Gumbel law for avalanche build-up jitter

A single-photon avalanche diode (SPAD) reports a photon when its avalanche reaches a threshold. Even when every avalanche starts from one carrier at time 0, random multiplication makes the crossing time vary. This guide derives the distribution of that time in two ways. At each "Predict", cover the lines below and answer before reading on.

1. Model and result

Let N(t) be the number of carriers in the multiplication region, with N(0) = 1. Each carrier independently adds one carrier at rate b and is lost at rate d. Both rates are constant, and b > d ≥ 0. Define

g = b − d, the net growth rate;
q = d/b, so that 0 ≤ q < 1;
P = 1 − q = g/b, which section 3 shows to be the triggering probability, the chance that the carriers never die out;
T = the first time at which N = M.

The result is a limit law for large M. Given that the avalanche triggers, for every fixed x,

Pr(gT − ln(MP) ≤ x) → exp(−e^(−x)).

The right-hand side is the standard Gumbel distribution. The corresponding approximation for T has

mean = [ln(MP) + γ]/g, with Euler's constant γ = 0.577,
standard deviation = π/(g√6) = 1.28/g,
full width at half maximum (FWHM) = w/g, with w = 2.45.

2. Three numbers of the Gumbel law

Let ε be an exponential random variable of mean 1, and let X = −ln ε. Then

Pr(X ≤ x) = Pr(ε ≥ e^(−x)) = exp(−e^(−x)),

so X has the standard Gumbel distribution. Angle brackets denote a mean. For θ < 1,

⟨e^(θX)⟩ = ∫₀^∞ ε^(−θ) e^(−ε) dε = Γ(1 − θ).

Predict: which function should be expanded in θ to give the mean and the variance together?

It is the logarithm,

ln Γ(1 − θ) = γθ + (π²/6)θ²/2 + …

The coefficient of θ is the mean, γ. The coefficient of θ²/2 is the variance, π²/6.

For the width, put y = e^(−x). The probability density of X is y e^(−y), which peaks at y = 1 with height 1/e. Let y₁ < y₂ be the two half-height points. In x they are separated by w = ln(y₂/y₁). Equal heights require y₂ − y₁ = ln(y₂/y₁) = w. With y₂ = y₁e^w this gives

y₁ = w/(e^w − 1).

The half-height condition y₁e^(−y₁) = 1/(2e) becomes

y₁ − ln y₁ = 1 + ln 2.

As w grows from 0, y₁ falls from 1 towards 0 and the left side rises from 1 without bound. There is therefore one positive root, w = 2.446.

It remains to prove that gT − ln(MP) approaches this law. The next two sections do so separately.

3. First derivation: follow the population in time

Step 1: an equation for the population.

Let F(z,t) = ⟨z^N(t)⟩ for 0 ≤ z ≤ 1. Consider the first short interval dt. With probability b dt the initial carrier becomes two, whose later populations are independent. With probability d dt it disappears.

Predict: what does F become in each of these two cases?

Two independent populations give F², and an empty population gives z⁰ = 1. Hence

∂F/∂t = bF² − (b + d)F + d = (F − 1)(bF − d).

Set h = 1 − F. The equation becomes logistic:

∂h/∂t = h(g − bh), h(0) = 1 − z.

Its solution, with b/g = 1/P, is

h(t) = (1 − z)e^(gt) / [1 + (1 − z)(e^(gt) − 1)/P].

At z = 0, h is the probability that carriers are still present at time t. As t → ∞ it tends to P. This proves that P is the triggering probability.

Step 2: remove the exponential growth.

The mean number of carriers grows by the factor e^(gs) during any further time s. Therefore N(t)e^(−gt) is a nonnegative martingale. By the martingale convergence theorem it tends, with probability 1, to a finite random number W.

To find the distribution of W, choose z = exp(−λe^(−gt)) with λ > 0. Then F is the mean of exp[−λN(t)e^(−gt)], and (1 − z)e^(gt) → λ.

Predict: what is the limit of h?

It is λ/(1 + λ/P) = Pλ/(P + λ). Thus

⟨e^(−λW)⟩ = 1 − Pλ/(P + λ) = (1 − P) + P · P/(P + λ).

The first term is a probability 1 − P that W = 0. The second is a probability P that W is exponential with mean 1/P.

Extinction makes W = 0 and also has probability 1 − P. So, apart from an event of probability 0, a triggered avalanche has W > 0. Given triggering, write W = ε/P, where ε is exponential with mean 1.

Step 3: turn population into crossing time.

When W > 0, N(t) grows without bound, so T is finite for every M. Since N is bounded over any finite time, T → ∞ as M → ∞. Carriers are added one at a time, so N(T) = M.

Predict: what happens to N(t)e^(−gt) when t is replaced by T?

It still tends to W, because T → ∞ along the same realisation. Therefore

Me^(−gT) → W = ε/P.

Taking logarithms gives

gT − ln(MP) → −ln ε.

By section 2 the right-hand side is a standard Gumbel variable. This completes the first derivation.

4. Second derivation: solve the crossing problem directly

This route leaves N(t) aside and works with the crossing time from the start.

Step 1: a recurrence over carrier number.

For s ≥ 0, let φₙ(s) be the mean of e^(−sT) when the process starts with n carriers, with paths that never reach M contributing 0. Then φ₀ = 0 and φ_M = 1. From n carriers the upward rate is bn and the downward rate is dn. Conditioning on the next event gives, for 1 ≤ n < M,

[(b + d)n + s]φₙ = bnφₙ₊₁ + dnφₙ₋₁.

Let uₙ solve the same recurrence with u₀ = 0 and u₁ = 1, now for all n ≥ 1.

Predict: how can φ₁ be obtained from this sequence?

The recurrence is linear, so φₙ = uₙ/u_M and φ₁ = 1/u_M. The division is allowed because

uₙ₊₁ − uₙ = q(uₙ − uₙ₋₁) + s uₙ/(bn),

which makes the sequence increase from u₀ = 0.

Step 2: solve the recurrence.

Put σ = s/g and U(z) = Σ uₙzⁿ. Multiplying the recurrence by zⁿ and summing over n ≥ 1 gives

(1 − z)(b − dz)U′ = (s + b/z − dz)U.

With U = zV, this becomes

V′/V = (s + b + d − 2dz)/[(1 − z)(b − dz)]
= (1 + σ)/(1 − z) + d(1 − σ)/(b − dz).

Since V(0) = u₁ = 1, integration yields

U(z) = z(1 − z)^(−1−σ)(1 − qz)^(−1+σ).

Thus u_M(σ) is the coefficient of z^(M−1) in V.

At σ = 0 this coefficient is 1 + q + … + q^(M−1) = (1 − q^M)/P. The probability of reaching M is its reciprocal, P/(1 − q^M), which tends to P.

Step 3: choose convenient values of s.

Let Y = Me^(−gT), and take s = ng with n = 1, 2, 3, …

Predict: why do these values simplify V?

The factor (1 − qz)^(n−1) becomes a polynomial. Write it as Σ aₖzᵏ. Its coefficients add up to (1 − q)^(n−1) = P^(n−1). The coefficient of z^j in (1 − z)^(−n−1) is the binomial coefficient C(j + n, n), whose leading term is jⁿ/n!. Hence

u_M(n)/Mⁿ → P^(n−1)/n!.

Given that M is reached, the moments of Y therefore satisfy

⟨Yⁿ⟩ = Mⁿu_M(0)/u_M(n) → (1/P) · n!/P^(n−1) = n!/Pⁿ.

Predict: which distribution has these moments?

They are the moments of an exponential variable with mean 1/P. This distribution is determined by its moments, so the method of moments gives Pr(Y ≥ y) → e^(−Py) for y ≥ 0.

The event gT − ln(MP) ≤ x is the same as Y ≥ e^(−x)/P. Its probability therefore tends to exp(−e^(−x)), the Gumbel law again.

Here the condition is that M is reached, whereas section 3 required unending survival. Every surviving avalanche reaches M. The probabilities of the two events differ by P/(1 − q^M) − P, which tends to 0, so both conditions give the same limit.

Step 4: check the mean before taking the limit.

For general σ, the two factors of V have coefficients

∏ᵢ₌₁^j (1 + σ/i) and qᵏ∏ᵢ₌₁^k (1 − σ/i).

Their derivatives at σ = 0 are Hⱼ and −qᵏHₖ, where Hⱼ = 1 + 1/2 + … + 1/j and H₀ = 0. Given that M is reached, the mean of e^(−sT) is u_M(0)/u_M(σ). Differentiating at s = 0 gives the mean time for any finite M:

g⟨T⟩ = [P/(1 − q^M)] Σₖ₌₀^(M−1) qᵏ(H_(M−1−k) − Hₖ).

Predict: which part of this sum supplies ln P?

It is the part with Hₖ, because P Σ qᵏHₖ over all k equals −ln P. In the other part, H_(M−1−k) differs from H_(M−1) by at most k, and for fixed k the difference tends to 0. Since Σ kqᵏ converges, dominated convergence removes this difference. Finally H_(M−1) − ln M → γ, so

g⟨T⟩ − ln(MP) → γ.

The mean at finite M thus approaches the mean of the limiting law.

5. Numbers for a thick silicon SPAD model

The growth time is 1/g = 50 ps. Take an assumed triggering probability P = 0.5 and an assumed threshold M = 10⁶ carriers. The model rates are then b = g/P = 40 per ns and d = b − g = 20 per ns.

The limiting law gives

mean crossing time: 685 ps;
standard deviation: 64.1 ps;
FWHM: 122 ps.

Predict: if M is made ten times larger while g and P stay fixed, what happens to the mean and to the FWHM?

The mean increases by (ln 10)/g = 115 ps. The FWHM is unchanged, because M enters the limiting law through a shift in time. At fixed g, changing P also shifts the law without changing its width.

The whole curve moves to later times and keeps its shape when M is raised tenfold from 10⁶. Plotted is the probability density of T in the limiting law, given that the avalanche triggers, with 1/g = 50 ps and P = 0.5 held fixed.

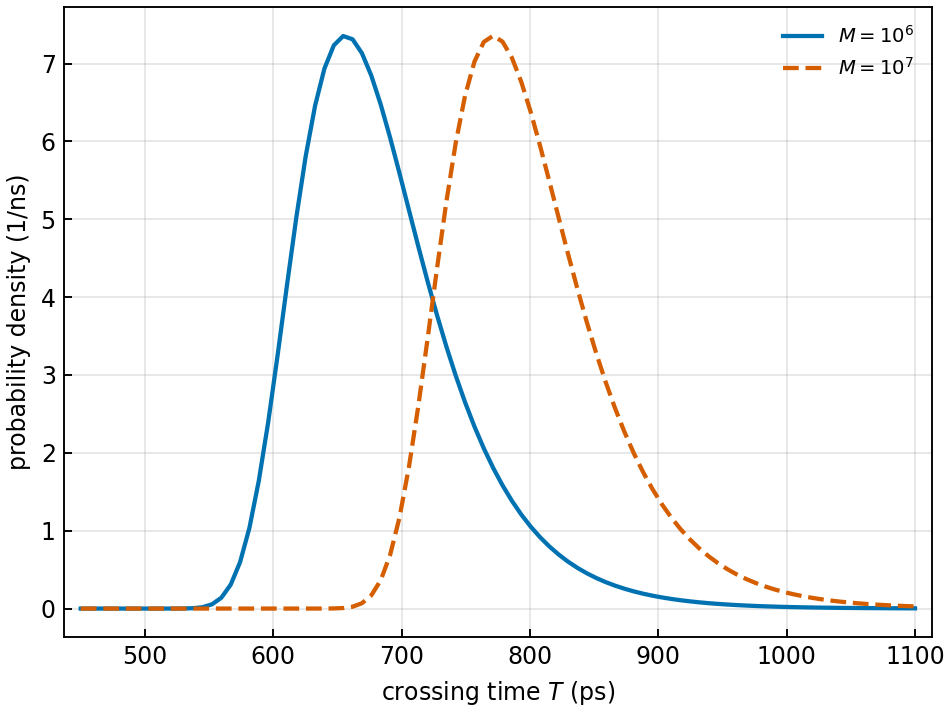

The law is asymmetric. For large positive x, the probability of a later crossing is 1 − exp(−e^(−x)) ≈ e^(−x). The late tail therefore decays with time constant 1/g, here 50 ps.

The finite-M formula gives a numerical check. For the same P and M = 100, it yields g⟨T⟩ = 4.474, while ln(MP) + γ = 4.489. The two agree within one percent.

6. What each route assumes

Both routes assume one initial carrier at time 0, constant b and d with b > d, single-carrier steps, and rates proportional to the number of carriers. Both give the crossing-time law for triggered avalanches in the limit of large M. The stated standard deviation and FWHM are those of the limiting law.

The first route uses the independence of the populations descended from different carriers. It also lets the linear process run for unlimited time, so that W exists, and relies on the martingale convergence theorem.

The second route uses the total rates bn and dn and the absence of memory between events. For a given M it needs these rates for carrier numbers below M, and what happens after the crossing does not enter. Its passage to the Gumbel law relies on the exponential distribution being determined by its moments.